Worst-case silicide loss during a selective metal strip: office hours in eight problems

Lecturer: A selective strip has to remove a metal film everywhere and spare the silicide beneath it. "Metal" here means the conducting film being stripped, so a TiN cap counts as metal. I describe each spot on the wafer by two pure numbers, x and f. The film at the spot has thickness h x, where h is the nominal thickness and 1 − d ≤ x ≤ 1 + d. The etchant removes metal there at the rate f r(t), where r(t) > 0 is a reference rate in thickness per time and 1 − e ≤ f ≤ 1 + e. Both tolerances, d and e, are at least 0 and less than 1. The factor f of a spot stays fixed during the strip.

Student: You let the reference rate depend on time. Doesn't that spoil any simple answer?

Lecturer: It drops out if we count dose in place of time. Define the dose

u(t) = ∫ r(t′) dt′, taken from 0 to t.

It is a length: the metal thickness removed by time t at a spot with f = 1 that still has metal. Since r is positive, u rises steadily with t, so "later" and "at larger dose" mean the same thing. I assume that the strip can run until every dose we need has been reached.

Student: And the silicide?

Lecturer: The selectivity S is the metal rate divided by the silicide rate at the same spot and moment. We take S > 0 to be the same number at every spot and throughout the strip. Exposed silicide therefore recedes at f r(t)/S. Silicide under metal does not etch, and its etching starts at the moment of exposure. The silicide layer is thicker than the loss we compute, so it does not run out.

PROBLEM 1. When does the last metal disappear?

Find the dose at which a spot (x, f) clears. Then find the largest clearing dose that the tolerances allow.

Solution.

Lecturer: By dose u the spot has lost the metal thickness f u. It clears when this equals its film thickness:

f u_c = h x, so u_c = h x/f.

This grows with x and falls with f. The largest value belongs to the thickest film under the slowest etching, x = 1 + d and f = 1 − e:

u* = h (1 + d)/(1 − e).

Student: My wafer may have no spot that is both thickest and slowest. Why should I etch for a spot that isn't there?

Lecturer: Because the tolerances alone do not exclude it. A strip that stops at u* clears every wafer within them. If you know more about the wafer and stop at a smaller dose, each spot loses no more silicide than it would at u*. A bound computed for u* then still holds. We will put such extra knowledge to use in Problem 6.

PROBLEM 2. What does one spot lose?

The strip stops at dose u*. Find the silicide thickness lost at a spot (x, f).

Solution.

Lecturer: The silicide is exposed from the clearing time t_c of that spot to the stopping time t*. Integrate its rate over this interval:

L(x, f) = ∫ f r(t)/S dt, from t_c to t*
= f (u* − u_c)/S
= (f u* − h x)/S.

The last step uses f u_c = h x.

Student: So I could have said that the etchant had the capacity to remove f u* of metal, found h x of it, and spent the rest on silicide at one S-th of the speed.

Lecturer: That is the equation in words. It also shows that L cannot be negative: u* is at least as large as the clearing dose of any spot, so f u* ≥ h x.

Student: I don't trust the disappearance of time. Suppose the bath weakens. The strip takes longer, so the silicide sits in the etchant longer. How can the loss stay the same?

PROBLEM 3. A weakening bath

Let r(t) = r₀ exp(−t/τ), with r₀ the starting rate and τ the decay time. Find the stopping time and the loss at a spot (x, f). Compare both with a bath that keeps the rate r₀.

Solution.

Lecturer: The dose is

u(t) = r₀ τ [1 − exp(−t/τ)].

It approaches r₀ τ without reaching it, so the strip can finish only if r₀ τ > u*. Setting u(t*) = u* gives

t* = −τ ln[1 − u*/(r₀ τ)].

With y = u*/(r₀ τ) between 0 and 1, −ln(1 − y) is larger than y. Hence t* is longer than u*/r₀, the stopping time at constant rate. You are right about the time.

Now integrate the silicide rate:

L = (f r₀/S) ∫ exp(−t/τ) dt, from t_c to t*
= (f r₀ τ/S) [exp(−t_c/τ) − exp(−t*/τ)]
= f (u* − u_c)/S.

This is the loss of Problem 2. The silicide is exposed for longer, but to a weaker etchant, and the two effects cancel.

Student: Because the silicide rate weakens in the same proportion as the metal rate?

Lecturer: Yes, and that is the premise of constant S. If S changed while the bath aged, it could not be taken out of the integral.

PROBLEM 4. Which spot loses most?

Maximise L(x, f) over all permitted spots.

Solution.

Lecturer: Look at L = (f u* − h x)/S. It rises with f, because u* is positive, and it falls with x. The largest loss therefore sits at the fastest thin spot, f = 1 + e and x = 1 − d. Insert u*:

L_max = (h/S) [(1 + d)(1 + e)/(1 − e) − (1 − d)].

This is the worst-case silicide loss.

Student: I see 1 + e and 1 − e in the same fraction. Isn't the non-uniformity of the rate counted twice?

Lecturer: It enters twice because two different spots are involved. The slow spot sets the stopping dose and contributes 1/(1 − e). The fast spot turns that dose into etching and contributes 1 + e. The last term, 1 − d, is the metal that shields the fast spot at first.

Student: The bracket is a difference of two numbers near 1 when the tolerances are small. I can't see its size.

Lecturer: Put it over the common denominator:

[(1 + d)(1 + e) − (1 − d)(1 − e)]/(1 − e).

The first product is 1 + d + e + d e, and the second is 1 − d − e + d e. The terms 1 and d e cancel, which leaves

L_max = 2 h (d + e)/[S (1 − e)].

No approximation was made. With d = e = 0 the loss vanishes, as it must when all spots clear together.

PROBLEM 5. The nominal spot, and which tolerance to tighten

(a) Compare L_max with the loss at the nominal spot, x = f = 1.
(b) Compare the effect of a small change in d with that of an equal change in e.

Solution.

Student: Let me try (a). At the nominal spot the loss is (u* − h)/S. Since

u* − h = h [(1 + d) − (1 − e)]/(1 − e) = h (d + e)/(1 − e),

I get L_nom = h (d + e)/[S (1 − e)]. That is half of L_max. Is the factor 2 an accident of small tolerances?

Lecturer: No, your algebra holds for every permitted d and e. If you measure the loss at a nominal spot after a strip to u*, the bound for the whole wafer is twice your reading.

For (b), differentiate L_max:

∂L_max/∂d = 2 h/[S (1 − e)],
∂L_max/∂e = 2 h (1 + d)/[S (1 − e)²].

The second divided by the first is (1 + d)/(1 − e). This ratio exceeds 1 as soon as either tolerance is non-zero.

Student: But d and e enter the numerator as a plain sum. Why aren't they equivalent?

Lecturer: The denominator breaks the tie. A larger e also delays the clearing of the slow spot by a factor that multiplies everything. For equal small steps, tightening the rate uniformity therefore saves more silicide than tightening the thickness uniformity.

PROBLEM 6. Two premises under attack

(a) Suppose the silicide rate is r(t)/S at every spot and does not share the local factor f, while the metal rate still does. Find the worst loss.
(b) Return to the original premises, but suppose the film is thick exactly where the etching is fast: x = 1 + d s and f = 1 + e s with one shared number s between −1 and 1, and d ≤ e. Find the worst loss.

Solution.

Lecturer: In (a) the clearing doses are unchanged, since they concern metal. The loss at a spot becomes

(u* − u_c)/S = (u* − h x/f)/S.

It is again largest at x = 1 − d and f = 1 + e. There it equals the earlier loss divided by 1 + e:

L_a = 2 h (d + e)/[S (1 − e)(1 + e)].

Student: So if I leave out the factor 1 + e in the silicide rate, I have silently changed the model?

Lecturer: Yes. Constant selectivity means that the fast spot is fast for both materials. In model (a) the local ratio of the rates is f S, which varies over the wafer.

For (b), the clearing dose at s is h (1 + d s)/(1 + e s). Its derivative with respect to s is h (d − e)/(1 + e s)², which is not positive for d ≤ e. The last spot to clear is thus the one at s = −1, at the dose h (1 − d)/(1 − e). Stop there. The loss at s is

(h/S) [(1 + e s)(1 − d)/(1 − e) − (1 + d s)].

This is a straight line in s. It is zero at s = −1, and its slope is (h/S)(e − d)/(1 − e). At s = 1 it has climbed by twice the slope:

L_b = 2 h (e − d)/[S (1 − e)].

Student: The sum has become a difference. With d = e the loss is zero?

Lecturer: With d = e each spot has x = f, so all spots clear at the dose h and no silicide is exposed before the stop. The opposite pattern, thick where slow, is x = 1 − d s. It contains both the slowest thick spot and the fastest thin spot, so it reaches the full L_max. The sum d + e is what you must plan for when you do not know the pattern.

PROBLEM 7. A safety margin and a loss budget

The strip runs to the dose (1 + m) u*, with a margin m ≥ 0.

(a) Find the worst loss.
(b) The silicide may lose at most B. Find the smallest permitted selectivity at given m.
(c) Find the largest permitted margin at given S.

Solution.

Lecturer: Replace u* by (1 + m) u* in the loss at a spot. It still rises with f and falls with x, so the fastest thin spot remains the worst:

L_m = (h/S) [(1 + m)(1 + d)(1 + e)/(1 − e) − (1 − d)].

For (b), demand L_m ≤ B and solve for S:

S ≥ (h/B) [(1 + m)(1 + d)(1 + e)/(1 − e) − (1 − d)].

For (c), solve the same inequality for m:

m ≤ [S B/h + 1 − d] (1 − e)/[(1 + d)(1 + e)] − 1.

If the right-hand side is negative, even the strip without margin exceeds the budget.

Student: The margin looks harmless. A few per cent more dose should cost a few per cent more silicide.

Lecturer: Compare the terms. The margin adds

m (h/S)(1 + d)(1 + e)/(1 − e).

It multiplies the whole dose, whereas L_max contains the difference between that dose term and the shielding metal. The relative increase is therefore

(L_m − L_max)/L_max = m (1 + d)(1 + e)/[2 (d + e)].

When the tolerances are small, the denominator is small, and the relative increase is much larger than m.

PROBLEM 8. TiN cap removal over CoSi₂

A TiN cap of nominal thickness 20 nm lies directly on CoSi₂ at every spot. The silicide is 30 nm thick. The tolerances are d = 0.04 for the cap thickness and e = 0.08 for the local rate. The selectivity of TiN over CoSi₂ is assumed to be S = 10, and the reference rate for TiN is assumed to be constant at 0.2 nm/s. The silicide may lose at most 1 nm.

(a) Find the stopping time and the worst-case loss.
(b) Repeat (a) for a bath that starts at the same rate and weakens with an assumed decay time τ = 200 s.
(c) Which saves more silicide, halving d or halving e?
(d) Is a margin of m = 0.3 within the budget?

Solution.

Lecturer: Start with the slowest thick spot. Its clearing dose is

u* = h (1 + d)/(1 − e) = 22.6 nm.

At the constant reference rate this takes 113 s. The fastest thin spot clears after 88.9 s, so its silicide is exposed for 24.2 s. The silicide there recedes at (1 + e) r/S = 0.0216 nm/s. Rate times exposure gives the loss, and the compact formula gives the same value:

L_max = 2 h (d + e)/[S (1 − e)] = 0.522 nm.

This is the thickness equivalent of the removed volume per area. It is 1.74 per cent of the silicide thickness, and it lies within the budget.

Student: Those numbers rest on an assumed selectivity. What do I learn if the true one is different?

Lecturer: The loss belongs to this model, not to TiN and CoSi₂ as materials. What carries over is the scaling: L_max is proportional to 1/S. Without margin, the budget requires S ≥ 5.22, and the assumed selectivity meets this. You can compare a selectivity measured in your own etchant with that threshold.

For (b), the weakening bath can deliver at most r₀ τ = 40 nm of dose, which exceeds u*. Problem 3 gives the stopping time

t* = −τ ln[1 − u*/(r₀ τ)] = 167 s.

The strip takes longer, and the worst loss stays at 0.522 nm.

Student: For (c) I'd say halving e, because of the ratio in Problem 5. But that was for equal small steps, and half of e is a different step from half of d.

Lecturer: Then compute both. Halving d gives a worst loss of 0.435 nm, and halving e gives 0.333 nm. Halving e saves more here for two reasons: it is the larger tolerance, so half of it is the larger step, and it also acts through the denominator.

Student: And if the cap happens to be thick where the etching is fast?

Lecturer: If the pattern follows Problem 6(b), and you stop when the last spot of that pattern clears, the worst loss drops to 0.174 nm. If you do not know the pattern, plan with 0.522 nm.

Student: Then (d). I want a margin of 0.3, so that no TiN is left behind.

Lecturer: Under the stated tolerances no TiN is left at u* even without a margin. A margin covers departures from those tolerances, and it has a price. With m = 0.3 the worst loss becomes

L_m = 1.25 nm,

which is over the budget. The largest margin that the budget permits is m = 0.196.

Student: What would I have to change to keep my margin?

Lecturer: With the same cap and tolerances, Problem 7(b) asks for S ≥ 12.5. The assumed selectivity falls short of that. So either raise S to this value, or cut the margin to 0.196. At the smaller margin the fastest thin spot loses exactly the permitted 1 nm, and every other permitted spot loses no more.

The plot below shows the worst loss against S with and without the margin of 0.3, for h = 20 nm, d = 0.04 and e = 0.08. The curve without margin falls to the budget at S = 5.22, the curve with margin only at S = 12.5. The assumed selectivity lies between these two thresholds, so it is the margin that breaks the budget.

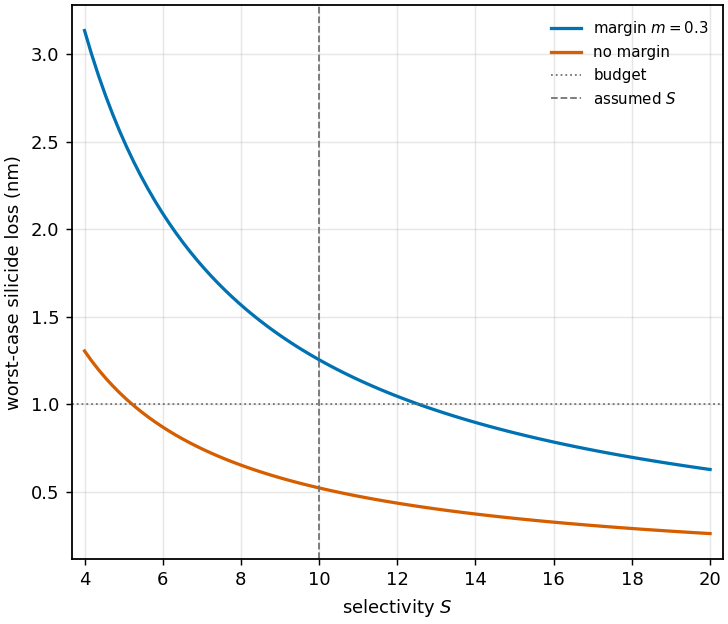

